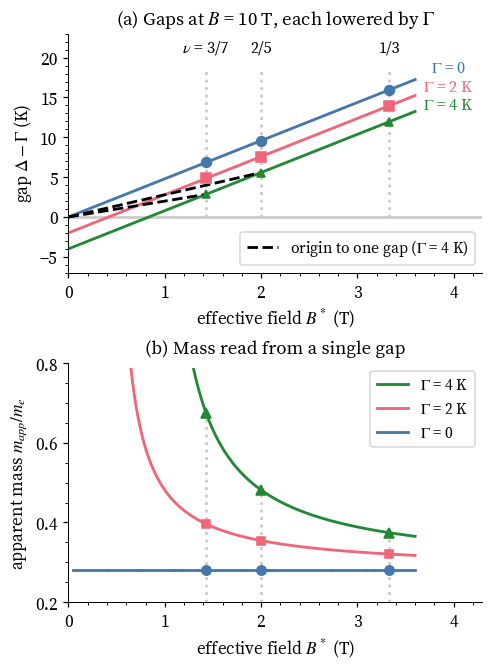

**Need.** In a GaAs electron layer at 10 T, find the mass of composite fermions (electrons each bound to two vortices) to within 10%. Disorder lowers every energy gap by the same unknown amount $\Gamma$, anywhere from 0 to 4 K. Thermally activated resistance gives each gap to ±0.3 K. Which fillings $\nu$ should be measured, and how should the mass be extracted?

**What the method reads.** Composite fermions feel only a reduced field $B^*$. Treating the gap $\Delta$ as their cyclotron energy gives $\Delta=\hbar eB^*/m$, so the mass $m$ is set by a slope in panel (a):

$$\frac{m}{m_e}=\frac{1.34\ \text{K/T}}{\text{slope}}$$

The plotted gaps are for an ideally thin layer with all spins aligned. They assume one mass for all three fillings, and the design takes this as given.

**Option 1: one gap.** This fixes the slope by a line from the origin, like the dashed ones. Disorder tilts that line down, most strongly where the gap is small. The best case is therefore 1/3. Compare its green triangle in panel (b) with the blue line: the excess is already several times the allowed 10%, before any reading error.

**Option 2: two gaps.** The three solid lines in panel (a) are parallel, so a difference between two gaps on the same line removes $\Gamma$. The remaining setting is the pair. Two opposite reading errors can shrink the rise between the points by 0.6 K, which makes the mass too large:

| Pair | Rise (K) | Worst mass error |
|---|---:|---:|
| 2/5 and 3/7 | 2.74 | +28% |
| 1/3 and 2/5 | 6.39 | +10.4% |
| 1/3 and 3/7 | about 9 | +7% |

**Choice: 1/3 and 3/7, using the difference.** Their $B^*$ values are 1.90 T apart, so $m/m_e\approx1.34\times1.90/9\approx0.28$, the level of the blue line in panel (b). The widest pair wins although it includes the smallest gap, because the error is divided by the rise between the points.

**Margin.** A 10% excess in mass corresponds to a loss of about 0.8 K from the 9 K rise. Reading errors may use 0.6 K, leaving 0.2 K for all other departures from the plotted lines. A $\Gamma$ 0.2 K larger at 1/3 than at 3/7 would use it up; so would an ideal 3/7 gap 3% above the line.

**Operating conditions.** Hold the perpendicular field at 10 T and change the electron density between fillings, for instance with a gate. Sweeping the field instead would bend the line of ideal gaps. Spin flips must also be excluded: in the ideal layer one can lower the 1/3 gap by 1.4 K, more than the whole margin. Tilting the sample in a stronger total field makes flips costlier; tilt until the gaps stop rising.

**A second output.** Extend the line through the two measured gaps to $B^*=0$. Its depth below zero is $\Gamma$; read it for the green line. Reading errors make this intercept uncertain by up to 0.75 K.